\section*{The $g$ factor of a $^2\Pi$ state when $\Lambda$ is not sharp}

A level of a diatomic molecule in a $^2\Pi$ state, with total angular momentum $J$ and projection $M$ on a weak magnetic field $\mathcal B$, is shifted by $g_J\mu_B\mathcal B M$. With the spin--orbit constant $A$, the rotational constant $B$ and $Y=A/B$, the $g$ factor between Hund's cases (a) and (b) is
\begin{equation}\label{eq:g0}
\begin{gathered}
g_J^{(0)}=\frac{1}{J(J+1)}\left[\frac32+\sigma\,\frac{2(J-\frac12)(J+\frac32)-\frac32Y+3}{X}\right],\\
X=\sqrt{4(J+\tfrac12)^2+Y(Y-4)} .
\end{gathered}
\end{equation}
Here $\sigma=+1$ for $F_1$, the lower of the two $\Pi$ levels of given $J$, and $\sigma=-1$ for $F_2$, the upper one. The formula assumes that the projection $\Lambda$ of the electronic orbital angular momentum on the internuclear axis has the sharp magnitude $|\Lambda|=1$, so that no $\Sigma$ state is mixed in. The comments below locate this assumption, drop it, and evaluate the first correction.

\paragraph{On the sign of $g_J$ and the denominator $J(J+1)$.}
Angular momenta are in units of $\hbar$, and the field points along the space-fixed axis $Z$. The following premises are kept throughout. The bond length is fixed, the nuclei have no spin, and their rotation carries no magnetic moment. The orbital and spin $g$ factors are 1 and 2, so the Zeeman operator is $\mu_B\mathcal B(L_Z+2S_Z)$. The energy $\mu_B\mathcal B$ is small compared with the distance to any other level of the same parity. Since the Zeeman operator conserves parity, the distance between levels of opposite parity does not enter this condition.

The shift is then the expectation value of the Zeeman operator in a zero-field level. By the projection theorem, a vector operator acts within a level of given $J$ as its projection on $\mathbf J$, which gives
\begin{equation}\label{eq:proj}
g_J=\frac{\langle G\rangle}{J(J+1)},\qquad G=\mathbf J\cdot\mathbf L+2\,\mathbf J\cdot\mathbf S .
\end{equation}
Nothing has yet been assumed about $\Lambda$. The assumption concerns the state in which $G$ is averaged.

\paragraph{On a Hamiltonian in which $\Lambda$ can change.}
To drop the assumption, the $\Pi$ state needs a partner. We take the pure-precession model: one electron outside closed shells, with $S=\frac12$ and orbital angular momentum 1. Its components $\Lambda=\pm1$ form the $^2\Pi$ state, and $\Lambda=0$ forms a $^2\Sigma^+$ state, which the axial field of the molecule raises by $\Delta>0$. With the same $A$ and $B$ for all components,
\begin{equation}\label{eq:H}
H=\Delta\,(1-\Lambda^2)+A\,\mathbf L\cdot\mathbf S+B\,(\mathbf J-\mathbf L-\mathbf S)^2 .
\end{equation}
The last term is the rotational energy of the nuclei. Its operator expands as
\begin{equation}\label{eq:R2}
(\mathbf J-\mathbf L-\mathbf S)^2=J(J+1)+2+\tfrac34-2\,\mathbf J\cdot\mathbf L-2\,\mathbf J\cdot\mathbf S+2\,\mathbf L\cdot\mathbf S .
\end{equation}
Three scalar products therefore determine both $H$ and $G$. In what follows $Y$ is the ratio of the constants $A$ and $B$ that stand in \eqref{eq:H}.

\paragraph{On the basis and its phases.}
Use case (a) states $|\Lambda,\Sigma,\Omega\rangle$ of fixed $J$ and $M$, where $\Sigma$ is the spin projection on the internuclear axis and $\Omega=\Lambda+\Sigma$. Abbreviate
\begin{equation}
x=J+\tfrac12,\qquad z=x^2-1=(J-\tfrac12)(J+\tfrac32),
\end{equation}
so that $X^2=(Y-2)^2+4z$. The diagonal elements of $\mathbf J\cdot\mathbf L$, $\mathbf J\cdot\mathbf S$ and $\mathbf L\cdot\mathbf S$ are $\Omega\Lambda$, $\Omega\Sigma$ and $\Lambda\Sigma$. Off the diagonal, $\mathbf J\cdot\mathbf L$ changes $\Lambda$ and $\Omega$ together by one unit, $\mathbf J\cdot\mathbf S$ does the same to $\Sigma$ and $\Omega$, and $\mathbf L\cdot\mathbf S$ changes $\Lambda$ and $\Sigma$ in opposite directions. Each such element is half the product of two ladder factors, and we choose phases that make all these elements positive. The ladder factor is $\sqrt2$ for $\mathbf L$ and 1 for $\mathbf S$. For $\mathbf J$ it is $\sqrt z$ between $|\Omega|=\frac12$ and $\frac32$, and $x$ between $\Omega=-\frac12$ and $+\frac12$.

These elements are unchanged when all three projections are reversed. The six states thus separate into two sets of three, labelled by $\epsilon=\pm1$:
\begin{equation}
\begin{aligned}
|a\rangle&=\bigl(|1,\tfrac12,\tfrac32\rangle+\epsilon\,|{-1},-\tfrac12,-\tfrac32\rangle\bigr)/\sqrt2 &&(^2\Pi_{3/2}),\\
|b\rangle&=\bigl(|1,-\tfrac12,\tfrac12\rangle+\epsilon\,|{-1},\tfrac12,-\tfrac12\rangle\bigr)/\sqrt2 &&(^2\Pi_{1/2}),\\
|c\rangle&=\bigl(|0,\tfrac12,\tfrac12\rangle+\epsilon\,|0,-\tfrac12,-\tfrac12\rangle\bigr)/\sqrt2 &&(^2\Sigma^+).
\end{aligned}
\end{equation}
In the order $a,b,c$ the scalar products are
\begin{equation}
\begin{gathered}
\mathbf J\cdot\mathbf L=\begin{pmatrix}\frac32&0&\sqrt{z/2}\\ 0&\frac12&\epsilon x/\sqrt2\\ \sqrt{z/2}&\epsilon x/\sqrt2&0\end{pmatrix},\qquad
\mathbf L\cdot\mathbf S=\begin{pmatrix}\frac12&0&0\\ 0&-\frac12&1/\sqrt2\\ 0&1/\sqrt2&0\end{pmatrix},\\
\mathbf J\cdot\mathbf S=\begin{pmatrix}\frac34&\sqrt z/2&0\\ \sqrt z/2&-\frac14&0\\ 0&0&\frac14+\epsilon x/2\end{pmatrix}.
\end{gathered}
\end{equation}
Insert them in \eqref{eq:proj}, \eqref{eq:H} and \eqref{eq:R2}, and write $\eta=B/\Delta$ and $k=Y/2+1-\epsilon x$. Then
\begin{equation}\label{eq:Hmat}
\frac HB=\begin{pmatrix}z+Y/2&-\sqrt z&-\sqrt{2z}\\ -\sqrt z&z+2-Y/2&\sqrt2\,k\\ -\sqrt{2z}&\sqrt2\,k&1/\eta+z+3-\epsilon x\end{pmatrix}
\end{equation}
and
\begin{equation}\label{eq:Gmat}
G=\begin{pmatrix}3&\sqrt z&\sqrt{z/2}\\ \sqrt z&0&\epsilon x/\sqrt2\\ \sqrt{z/2}&\epsilon x/\sqrt2&\frac12+\epsilon x\end{pmatrix}.
\end{equation}
The element $H_{cc}$ equals $\Delta+2B+BN(N+1)$ with $N=J-\epsilon/2$, where $\mathbf N=\mathbf J-\mathbf S$. A $^2\Sigma^+$ level has parity $(-1)^N$, so the set labelled $\epsilon$ has parity $\epsilon(-1)^{J-1/2}$. We call the levels with $\epsilon=+1$ $e$ levels and those with $\epsilon=-1$ $f$ levels.

\paragraph{On checking the relative signs.}
The correction will contain products of elements of $H$ and $G$, so their relative signs matter. They can be checked at $\Delta=0$. There $\mathbf j=\mathbf L+\mathbf S$ and the nuclear rotation $\mathbf R=\mathbf J-\mathbf j$ have good quantum numbers, and the Land\'e rule gives $\langle G\rangle=\frac12g_j[J(J+1)+j(j+1)-R(R+1)]$, with $g_j=\frac23$ for $j=\frac12$ and $g_j=\frac43$ for $j=\frac32$. The $e$ levels of $J=\frac32$ have $(j,R)=(\frac12,2)$, $(\frac32,0)$ and $(\frac32,2)$. Their energies must be $-A+6B$, $A/2$ and $A/2+6B$, and their values of $\langle G\rangle$ must be $-\frac12$, 5 and 1. Diagonalising \eqref{eq:Hmat} with $1/\eta=0$ and averaging \eqref{eq:Gmat} returns these six values.

\paragraph{On where the assumption enters.}
A sharp $|\Lambda|=1$ means striking out the third row and column of both matrices. The remaining block of $H$ has the eigenvalues
\begin{equation}
E^{(0)}=B\left(z+1-\tfrac12\sigma X\right),
\end{equation}
and its normalised eigenvectors $\alpha|a\rangle+\beta|b\rangle$ obey
\begin{equation}\label{eq:vec}
\alpha^2=\frac12\left(1-\sigma\frac{Y-2}{X}\right),\qquad
\beta^2=\frac12\left(1+\sigma\frac{Y-2}{X}\right),\qquad
\alpha\beta=\sigma\frac{\sqrt z}{X}.
\end{equation}
The remaining block of $G$ then gives
\begin{equation}\label{eq:G0}
\langle G\rangle_0=3\alpha^2+2\sqrt z\,\alpha\beta=\frac32+\sigma\,\frac{2z-\frac32(Y-2)}{X},
\end{equation}
which is \eqref{eq:g0}. For $Y\to+\infty$ it tends to 0 for $F_1$ and to 3 for $F_2$, the case (a) values of $\Omega(\Lambda+2\Sigma)$. For $J=\frac12$ the state $|a\rangle$ does not exist and the single $\Pi$ level is $|b\rangle$. When $Y>2$, equations \eqref{eq:vec} and \eqref{eq:G0} cover it with $\sigma=+1$ and give $g_{1/2}^{(0)}=0$.

The assumption has been used twice. It removed the elements of $H$ by which rotation and spin--orbit coupling tilt $\mathbf L$ away from the axis, and it removed the elements of $G$ that measure the resulting perpendicular moment. Every entry that contains $\epsilon$ went with them. This is why \eqref{eq:g0} gives the same $g$ factor for both parities.

\paragraph{On what changes at first order.}
Restore the third row and column, and write the eigenvector as $\alpha|a\rangle+\beta|b\rangle+\kappa|c\rangle$. The third row of the eigenvalue equation reads
\begin{equation}
\kappa=-\frac{H_{ca}\alpha+H_{cb}\beta}{H_{cc}-E}.
\end{equation}
The term $Bz$ is common to $H_{cc}$ and $E$ and cancels, so the denominator differs from $\Delta$ by terms of order $|A|$ and $Bx$. We take $|A|\ll\Delta$ and $Bx\ll\Delta$. To first order in $1/\Delta$,
\begin{equation}\label{eq:kappa}
\kappa=\sqrt2\,\eta\left(\sqrt z\,\alpha-k\beta\right).
\end{equation}
Putting this into the first two rows leaves a two-state problem for $\alpha$ and $\beta$, with the matrix
\begin{equation}\label{eq:Heff}
H'_{mn}=H_{mn}-\frac{H_{mc}H_{cn}}{\Delta},\qquad m,n\in\{a,b\}.
\end{equation}
The term $\kappa^2G_{cc}$ and the change of normalisation are of second order. What remains is
\begin{equation}\label{eq:two}
\langle G\rangle=\left(3\alpha^2+2\sqrt z\,\alpha\beta\right)+2\kappa\left(G_{ca}\alpha+G_{cb}\beta\right).
\end{equation}
There are two corrections of order $1/\Delta$ here. The second bracket is a direct term, the interference between the $\Pi$ and $\Sigma$ amplitudes. The first bracket changes as well, because the eigenvectors of \eqref{eq:Heff} differ from \eqref{eq:vec}. This remixing of $|a\rangle$ and $|b\rangle$ is of second order in the $\Pi$--$\Sigma$ coupling, but one of its two energy denominators is the $F_1$--$F_2$ interval $BX$. It therefore carries the same single power of $1/\Delta$ as the direct term.

\paragraph{On the direct term.}
Since $\kappa$ is already of first order, the unperturbed $\alpha$ and $\beta$ serve in the second bracket of \eqref{eq:two}:
\begin{equation}
\begin{aligned}
\delta_{\rm dir}\langle G\rangle&=2\eta\left(\sqrt z\,\alpha-k\beta\right)\left(\sqrt z\,\alpha+\epsilon x\beta\right)\\
&=2\eta\left[z\alpha^2+\sqrt z\,(\epsilon x-k)\,\alpha\beta-\epsilon xk\beta^2\right].
\end{aligned}
\end{equation}
Use $\epsilon xk=\frac12\epsilon x(Y+2)-x^2$ and $z\alpha^2+x^2\beta^2=z+\beta^2$, insert \eqref{eq:vec}, and sort the terms by their dependence on $\epsilon$. The result is $\delta_{\rm dir}\langle G\rangle=\eta\,(C_0+\epsilon xC_1)$, with
\begin{equation}\label{eq:C}
C_0=2z+1+\sigma\,\frac{Y-2-(Y+2)z}{X},\qquad
C_1=-\frac{Y+2}{2}+\sigma\,\frac{8z+4-Y^2}{2X}.
\end{equation}

\paragraph{On the remixing term.}
For $J\ge\frac32$, the eigenvectors of the two-state problem are fixed by the ratio of the difference of its diagonal elements to its off-diagonal element. For the isolated $\Pi$ state, $\sqrt z\,(H_{aa}-H_{bb})/(-H_{ab})=Y-2$. For the matrix \eqref{eq:Heff} the same ratio is
\begin{equation}
\sqrt z\,\frac{H'_{aa}-H'_{bb}}{-H'_{ab}}=\frac{Y-2+2\eta\,(k^2-z)}{1-2\eta k}=Y-2+\delta Y .
\end{equation}
The new eigenvectors are thus those of an isolated $\Pi$ state with $Y$ replaced by $Y+\delta Y$. To first order,
\begin{equation}\label{eq:dY}
\delta Y=2\eta\left[k^2+(Y-2)k-z\right]=\tfrac12\,\eta\,Y\,(3Y+4-8\epsilon x).
\end{equation}
The matrix $G$ does not contain $Y$, so the first bracket of \eqref{eq:two} changes by $\delta Y$ times the derivative of \eqref{eq:G0}. With $\partial X/\partial Y=(Y-2)/X$,
\begin{equation}\label{eq:mix}
\frac{\partial\langle G\rangle_0}{\partial Y}=-\frac{2\sigma z(Y+1)}{X^3},\qquad
\delta_{\rm mix}\langle G\rangle=-\eta\,\frac{\sigma zY(Y+1)(3Y+4-8\epsilon x)}{X^3}.
\end{equation}
This vanishes at $J=\frac12$, where there is no second $\Pi$ state to mix with, so it can be used for that level too.

\paragraph{On the corrected formula.}
Adding the two terms gives $g_J=g_J^{(0)}+\delta g_J$, with
\begin{equation}\label{eq:dg}
\delta g_J=\frac{B}{\Delta}\,\frac{1}{J(J+1)}\left[C_0+\epsilon xC_1-\frac{\sigma zY(Y+1)(3Y+4-8\epsilon x)}{X^3}\right].
\end{equation}
This holds for the Hamiltonian \eqref{eq:H} in a weak field, to first order in $|A|/\Delta$ and $Bx/\Delta$, with $Y>2$ required when $J=\frac12$. The two parity components of a level now have different $g$ factors:
\begin{equation}\label{eq:split}
g_J^{e}-g_J^{f}=\frac{B}{\Delta}\,\frac{2x}{J(J+1)}\left[C_1+\frac{8\sigma zY(Y+1)}{X^3}\right].
\end{equation}
The part of $\delta Y$ that is free of $\epsilon$, namely $\frac12\eta Y(3Y+4)$, is the same for all $J$ and for both $F_1$ and $F_2$. It can be absorbed by using \eqref{eq:g0} with a readjusted $Y$. The difference \eqref{eq:split} cannot be absorbed in this way, because \eqref{eq:g0} is independent of parity for any $Y$.

\paragraph{On the case (b) limit.}
At $Y=0$ and $J\ge\frac32$, the $\Pi$ level has the good quantum number $N=J-\sigma/2$, and $\langle\mathbf J\cdot\mathbf N\rangle=\frac12(2x^2-1-\sigma x)$. The remixing term vanishes, and with $X=2x$ the coefficients \eqref{eq:C} give
\begin{equation}
\delta\langle G\rangle=2\eta\,(1+\epsilon\sigma)\,\langle\mathbf J\cdot\mathbf N\rangle .
\end{equation}
The $\Sigma$ level of the same $J$ and parity has $N=J-\epsilon/2$. Without spin--orbit coupling $N$ is conserved, so the two levels cannot mix when $\epsilon=-\sigma$, and the correction duly vanishes. For $\epsilon=\sigma$ it amounts to adding $4\eta\,\mathbf N$ to $\mathbf L+2\mathbf S$. The rotation has induced an orbital moment proportional to $\mathbf N$.

\paragraph{On why $B/\Delta$ understates the relative correction for $F_1$ levels with $Y\gg x$.}
In the state $|b\rangle$ the axial orbital and spin moments cancel, since $\Lambda+2\Sigma=0$. For $Y\gg x$ and $J\ge\frac32$ the $F_1$ level is close to $|b\rangle$, and it owes its uncorrected moment to a small admixture of $|a\rangle$. Expanding \eqref{eq:G0} gives $\langle G\rangle_0\simeq2z/Y$. In the same limit $C_1\simeq-Y$, while $C_0$ and the last term in the bracket of \eqref{eq:dg} stay finite. For $F_1$ levels with $J\ge\frac32$ it follows that
\begin{equation}\label{eq:rel}
\frac{\delta g_J}{g_J^{(0)}}\simeq-\epsilon\,\frac{x}{2z}\,Y^2\,\frac{B}{\Delta}\qquad(Y\gg x).
\end{equation}
One factor of $Y$ arises because the spin--orbit term dominates the $\Sigma$ admixture \eqref{eq:kappa}. The other arises because the uncorrected moment is itself of order $1/Y$.

\paragraph{On $J=\frac12$, where the correction is the whole moment.}
Here $g_{1/2}^{(0)}=0$, and \eqref{eq:dg} reduces to
\begin{equation}\label{eq:half}
g_{1/2}^{e}=-\frac43\,\frac{A}{\Delta},\qquad g_{1/2}^{f}=\frac43\,\frac{A+4B}{\Delta}.
\end{equation}
The same coupling shifts the level by $-H_{bc}^2/\Delta$ and so produces the $\Lambda$ doubling $E_e-E_f=4B(A+2B)/\Delta$. Eliminating $\Delta$ gives
\begin{equation}\label{eq:link}
g_{1/2}^{e}-g_{1/2}^{f}=-\frac23\,\frac{E_e-E_f}{B}.
\end{equation}
This relation does not need the pure-precession values of the couplings. Replace the ladder factor $\sqrt2$ of $\mathbf L$ by any real $\ell$, and the spin--orbit element $A/\sqrt2$ by any real $\xi$. Then $H_{bc}=\xi+B\ell(1-\epsilon)$ and $G_{bc}=\epsilon\ell/2$. The doubling becomes $4B\ell(\xi+B\ell)/\Delta$ and the difference of the $g$ factors becomes $-\frac83\ell(\xi+B\ell)/\Delta$, so their ratio is unchanged.

\paragraph{On the size for a hydride with $Y$ near 19.}
Take a model radical of the SiH kind, with energies expressed as wavenumbers. Its assumed parameters are $Y=19$, $B=7.5\ \mathrm{cm^{-1}}$ and $\Delta=25000\ \mathrm{cm^{-1}}$. All numbers that follow belong to this model and are not measured properties of SiH. The parameters give $A=142.5\ \mathrm{cm^{-1}}$, $B/\Delta=0.0003$ and $A/\Delta=0.0057$. Equations \eqref{eq:g0} and \eqref{eq:dg} yield the following values.

\begin{center}
\begin{tabular}{ccrrrrr}
\hline
 & & & \multicolumn{2}{c}{$10^3\,\delta g_J$} & \multicolumn{2}{c}{$\delta g_J/g_J^{(0)}$ in \%}\\
level & $J$ & $g_J^{(0)}$ & $e$ & $f$ & $e$ & $f$\\
\hline
$F_1$ & $1/2$ & $0$ & $-7.60$ & $9.20$ & -- & --\\
$F_1$ & $3/2$ & $0.1003$ & $-3.65$ & $2.22$ & $-3.64$ & $2.21$\\
$F_1$ & $5/2$ & $0.1108$ & $-2.30$ & $0.67$ & $-2.07$ & $0.61$\\
$F_1$ & $7/2$ & $0.1105$ & $-1.48$ & $0.02$ & $-1.34$ & $0.02$\\
$F_1$ & $9/2$ & $0.1069$ & $-0.91$ & $-0.29$ & $-0.85$ & $-0.27$\\
\hline
$F_2$ & $3/2$ & $0.6997$ & $1.41$ & $2.26$ & $0.20$ & $0.32$\\
$F_2$ & $5/2$ & $0.2320$ & $1.30$ & $2.65$ & $0.56$ & $1.14$\\
$F_2$ & $7/2$ & $0.0799$ & $1.06$ & $2.76$ & $1.33$ & $3.45$\\
$F_2$ & $9/2$ & $0.0143$ & $0.82$ & $2.75$ & $5.7$ & $19.3$\\
\hline
\end{tabular}
\end{center}

The $J=\frac12$ level has no linear Zeeman effect according to \eqref{eq:g0}. With \eqref{eq:half}, its sublevels $M=\pm\frac12$ separate at the rate $|g_{1/2}|\mu_B/h$, which is 106 MHz/T for $e$ and 129 MHz/T for $f$, with opposite ordering of the sublevels. Its $\Lambda$ doubling is $0.189\ \mathrm{cm^{-1}}$, and \eqref{eq:link} turns this into $g_{1/2}^e-g_{1/2}^f=-0.0168$.

For $F_1$, $J=\frac32$, the estimate \eqref{eq:rel} has the magnitude 3.6\%. Both tabulated relative corrections of this level exceed $B/\Delta$ by more than a factor of 50. For $F_2$, $J=\frac32$, where the axial moments add, both stay below one percent. They grow along the $F_2$ rows as $g_J^{(0)}$ falls toward its change of sign, which lies between $J=\frac92$ and $J=\frac{11}{2}$.

The corrections to the two parity components of $F_1$ move apart almost linearly in $Y$ once $Y\gg x$, as $C_1\simeq-Y$ requires, while those of $F_2$ stay bounded. The figure shows this for $J=\frac32$, with $\delta g_J$ from \eqref{eq:dg} plotted against $Y$ at fixed $B/\Delta=0.0003$ and the tabulated case $Y=19$ marked. At $Y=0$, the case (b) limit, only the two levels with $\epsilon=\sigma$ are corrected.

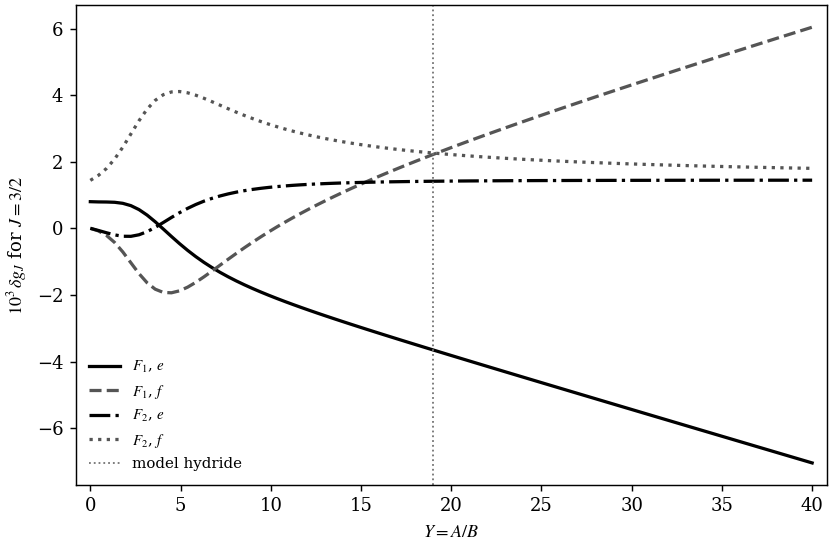

\paragraph{On whether the direct term would have sufficed.}
For $F_1$, $J=\frac32$, the direct term contributes $0.00035$ to the average of $\delta g_J$ over the two parities. The remixing term contributes $-0.00107$, corresponding to a shift of $Y$ by $0.174$, and so reverses the sign of that average. For $F_2$, $J=\frac32$, the remixing term supplies 66\% of the difference \eqref{eq:split}, a part that no readjustment of $Y$ can reproduce. Both terms are needed at this value of $Y$.

\paragraph{On the remainder.}
The terms left out of \eqref{eq:dg} carry a further factor of order $|A|/\Delta$ or $Bx/\Delta$. Within the model their sum is found by diagonalising \eqref{eq:Hmat} numerically. By the Hellmann--Feynman theorem, $\langle G\rangle$ is the derivative of the eigenvalue of $H/B+\lambda G$ with respect to $\lambda$ at $\lambda=0$. For $J=\frac12$ this gives $10^3(g_J-g_J^{(0)})=-7.55$ for $e$ and $9.15$ for $f$. For $F_1$, $J=\frac32$, it gives $-3.63$ and $2.21$. In these four levels the first-order formula \eqref{eq:dg} reproduces the full departure from \eqref{eq:g0} to within one percent of that departure.